# Thickness difference and thickness ratio of oxides on two silicon faces

## Question

Two bare wafers of a model silicon, face 1 labelled (110) and face 2 labelled (100), are oxidised together in steam at 1000 °C for $t_0=$ 3600 s. Their oxides follow the linear-parabolic law $x^2+Ax=Bt$. The assumed constants are $B=$ 80 nm²/s for both faces, $A_1=$ 250 nm and $A_2=$ 400 nm. All numerical results belong to this model.

Let $\Delta=x_1-x_2$ be the difference of the oxide thicknesses and $\rho=x_1/x_2$ their ratio. For each change below, predict the sign and size of the response of $\Delta$ and the sign of the response of $\rho$. Then calculate both.

- **(a)** The time is made 16 times as long.
- **(b)** The steam pressure is doubled.
- **(c)** The diffusivity of the oxidant in the oxide is doubled.
- **(d)** The interface rate constants of both faces are doubled.
- **(e)** Change (d) is made in a short run of $t_s=$ 60 s.
- **(f)** The rate constant of face 1 alone is doubled.

## Solution

### 1. Premises and growth law

The oxide is planar and starts at zero thickness. The oxidant crosses it by steady-state diffusion with diffusivity $D$ and reacts at the interface in first order with rate constant $k$. Its concentration at the outer surface is held at $C^*$, which is proportional to the steam pressure (Henry's law, with no transport resistance in the gas). A unit volume of oxide takes up $N$ oxidant molecules. The quantities $D$, $k$ and $N$ are independent of thickness, time and pressure, and the faces differ in $k$ alone.

With interface concentration $C_{\rm int}$, the flux is $J=D(C^*-C_{\rm int})/x=kC_{\rm int}$. Eliminating $C_{\rm int}$ gives $J=C^*/(1/k+x/D)$, and $N\,dx/dt=J$ becomes

$$\frac{dx}{dt}=\frac{B}{A+2x},\qquad A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N}.\tag{1}$$

Integration from $x(0)=0$ gives $x^2+Ax=Bt$, whose positive root is

$$x=\frac{S-A}{2}=\frac{2Bt}{S+A},\qquad S=\sqrt{A^2+4Bt}.\tag{2}$$

Since $A_1<A_2$, face 1 has the larger $k$ and the thicker oxide.

### 2. Difference and ratio

Using $S_2-S_1=(A_2^2-A_1^2)/(S_1+S_2)$ in (2) gives

$$\Delta=\Delta_\infty\left(1-\frac{A_1+A_2}{S_1+S_2}\right),\qquad \rho=\frac{S_2+A_2}{S_1+A_1},\tag{3}$$

where

$$\Delta_\infty=\frac{A_2-A_1}{2}=D\left(\frac1{k_2}-\frac1{k_1}\right).$$

As $t\to0$, $S_i\to A_i$. The ratio therefore starts at $A_2/A_1=$ 1.60, which is the ratio of the linear rate constants $B/A_1$ and $B/A_2$. For $4Bt\gg A_2^2$, expansion to first order in $1/\sqrt{Bt}$ gives

$$\Delta\simeq\Delta_\infty\left(1-\frac{A_1+A_2}{4\sqrt{Bt}}\right),\qquad \rho\simeq1+\frac{\Delta_\infty}{\sqrt{Bt}}.\tag{4}$$

**The ratio tends to 1, while the difference saturates at $\Delta_\infty$**, here 75 nm. Each thickness approaches $\sqrt{Bt}-A_i/2$, a common growing term less a constant offset.

Both approaches are monotonic. The sum $S_1+S_2$ increases with time, so $\Delta$ rises. For the ratio, define $u=A/S$, which lies between 0 and 1, rises with $A$ and falls with $t$. Equation (2) gives $\partial\ln x/\partial\ln t=(1+u)/2$. This exponent is larger for face 2, so $\rho$ falls.

### 3. Two tools for prediction

**The time exponent of the difference.** From (2), $\partial x/\partial A=-(1-u)/2$, so

$$\Delta=\frac12\int_{A_1}^{A_2}(1-u)\,dA.\tag{5}$$

Since $\partial u/\partial\ln t=-u(1-u^2)/2$, the exponent $m=\partial\ln\Delta/\partial\ln t$ is

$$m=\frac{\int_{A_1}^{A_2}(1-u)\,\tfrac12u(1+u)\,dA}{\int_{A_1}^{A_2}(1-u)\,dA}=\frac{Bt}{\Delta}\left(\frac1{S_1}-\frac1{S_2}\right).\tag{6}$$

The second form follows from $dx_i/dt=B/S_i$. The first shows that $m$ is a mean of $u(1+u)/2$ with positive weight, so $0<m<1$. The averaged quantity equals $1/2$ at $u=(\sqrt5-1)/2$, which is reached at the time

$$t^*(A)=\frac{(1+\sqrt5)A^2}{8B}.\tag{7}$$

Hence $m>1/2$ before $t^*(A_1)=$ 316 s, and $m<1/2$ after $t^*(A_2)=$ 809 s. Equation (6) gives $m=$ 0.186 at $t_0$ and $m=$ 0.872 at $t_s$.

**Scaling.** Multiply both $A_i$ by $\alpha$ and $B$ by $\beta$, and mark the new values with a prime. Taking a factor $\alpha$ out of (2) gives

$$\Delta'(t)=\alpha\,\Delta\!\left(\frac{\beta t}{\alpha^2}\right),\qquad \rho'(t)=\rho\!\left(\frac{\beta t}{\alpha^2}\right),\qquad \Delta'_\infty=\alpha\Delta_\infty.\tag{8}$$

Such a change can thus be read from the unchanged curves at another time. Bounds on $m$ over the intervening times bound the response. Holding $m$ at its value for the unchanged run gives the tangent estimate

$$\frac{\Delta'}{\Delta}\approx\alpha^{1-2m}\beta^{m}.\tag{9}$$

### 4. Predictions

At $t_0$, equation (3) gives $\Delta=$ 53.3 nm and $\rho=$ 1.143.

**(a) Longer time.** The difference rises and the ratio falls. No extension of the time can add more than $\Delta_\infty-\Delta=$ 21.7 nm. At $16t_0$, equation (4) estimates $\Delta\approx$ 69.3 nm and $\rho\approx$ 1.035.

**(b) Doubled pressure.** The pressure enters through $C^*$, so $\alpha=1$ and $\beta=2$. This is equivalent to doubling the time: $\Delta$ rises, $\rho$ falls and $\Delta_\infty$ is unchanged. Because $0<m<1/2$ between $t_0$ and $2t_0$, the factor on $\Delta$ lies between 1 and $\sqrt2$. Its estimate is $2^m=$ 1.14.

**(c) Doubled diffusivity.** Now $\alpha=\beta=2$, so the linear rates $B/A_i$ are unchanged and $\Delta_\infty$ doubles. By (8), $\Delta'=2\Delta(t_0/2)$ and $\rho'=\rho(t_0/2)$, so the ratio rises. The time $t_0/2$ still exceeds $t^*(A_2)$, and the factor on $\Delta$ therefore lies between $\sqrt2$ and 2. Its estimate is $2^{1-m}=$ 1.76.

**(d) Both rate constants doubled.** Here $\alpha=1/2$ and $\beta=1$. Both oxides become thicker, since $\partial x/\partial A<0$, but $\Delta_\infty$ is halved. By (8), $\Delta'=\Delta(4t_0)/2$ and $\rho'=\rho(4t_0)$, so the ratio falls. With $m<1/2$, quadrupling the time less than doubles $\Delta$. The difference therefore **falls**, by a factor between $1/2$ and 1. Its estimate is $2^{2m-1}=$ 0.647.

**(e) The same change in the short run.** Again $\Delta'=\Delta(4t_s)/2$, and the ratio falls. Now $4t_s<t^*(A_1)$, so $m>1/2$ throughout, and quadrupling the time more than doubles $\Delta$. The difference **rises**, by a factor between 1 and 2. Its estimate, with $m$ taken at $t_s$, is 1.67.

**(f) The rate constant of face 1 doubled.** The thickness $x_2$ is unchanged and $x_1$ rises, so both $\Delta$ and $\rho$ rise. The integral (5) gains the interval from $A_1/2$ to $A_1$. On this interval $0<u\le u_1=A_1/S_1$, so

$$\frac{A_1}{4}(1-u_1)<\Delta'-\Delta<\frac{A_1}{4}.$$

The gain lies between 48.3 and 62.5 nm. The upper bound is also the increase of $\Delta_\infty$.

### 5. Calculation

The thicknesses follow from (2) with the changed constants. The factors $\Delta'/\Delta$ refer to the run of length $t_0$, except in (e), where they refer to the unchanged short run.

| Case | $x_1$ (nm) | $x_2$ (nm) | $\Delta$ (nm) | $\Delta_\infty$ (nm) | $\rho$ | Predicted factor | Calculated factor |
|---|---|---|---|---|---|---|---|
| Unchanged, $t_0$ | 426.0 | 372.7 | 53.3 | 75.0 | 1.143 | – | – |
| (a) $16t_0$ | 2025.3 | 1955.9 | 69.3 | 75.0 | 1.035 | 1.30 | 1.30 |
| (b) $2C^*$ | 644.2 | 584.9 | 59.3 | 75.0 | 1.101 | 1.14 | 1.11 |
| (c) $2D$ | 549.1 | 457.9 | 91.2 | 150.0 | 1.199 | 1.76 | 1.71 |
| (d) $2k_1,\ 2k_2$ | 477.8 | 445.9 | 31.9 | 37.5 | 1.072 | 0.647 | 0.598 |
| Unchanged, $t_s$ | 17.92 | 11.66 | 6.26 | 75.0 | 1.537 | – | – |
| (e) $2k_1,\ 2k_2$ at $t_s$ | 30.81 | 21.66 | 9.15 | 37.5 | 1.423 | 1.67 | 1.46 |
| (f) $2k_1$ | 477.8 | 372.7 | 105.1 | 137.5 | 1.282 | 1.91 to 2.17 | 1.97 |

Every response has the predicted sign and lies within its bounds. Changes (b) and (c) both double $B$, yet they move $\rho$ in opposite directions, because (c) also doubles the $A_i$ and so lowers $Bt/A_i^2$.

Cases (d) and (e) have opposite signs, so by continuity there is a run length at which doubling both rate constants leaves $\Delta$ unchanged. By (8) it satisfies $\Delta(4t)=2\Delta(t)$, and the bounds on $m$ place it between $t^*(A_1)/4$ and $t^*(A_2)$. Solving this condition numerically with (3) gives $t=$ 255 s.

Compared with the unchanged run ($A_1=$ 250 nm, $A_2=$ 400 nm), doubling both rate constants at fixed $B=$ 80 nm²/s gives a larger $\Delta$ at short times and a smaller one at long times, as the plot against the logarithm of time shows. The curve for the doubled constants rises earlier but saturates at $\Delta_\infty/2=$ 37.5 nm instead of 75 nm. The short run of case (e) lies to the left of the crossing, and the run of case (d) lies to its right.

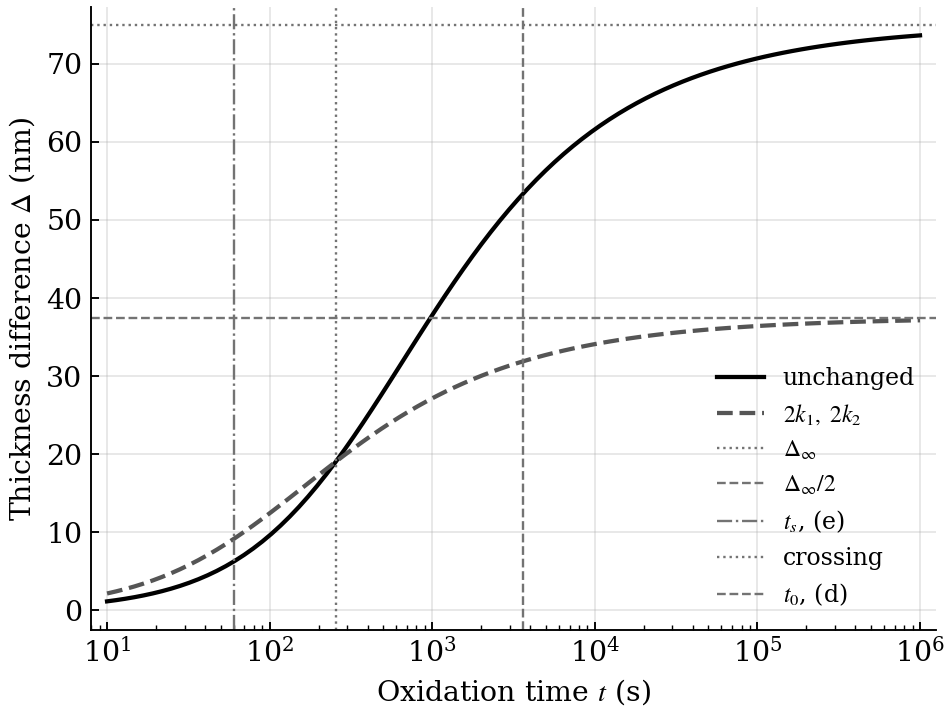

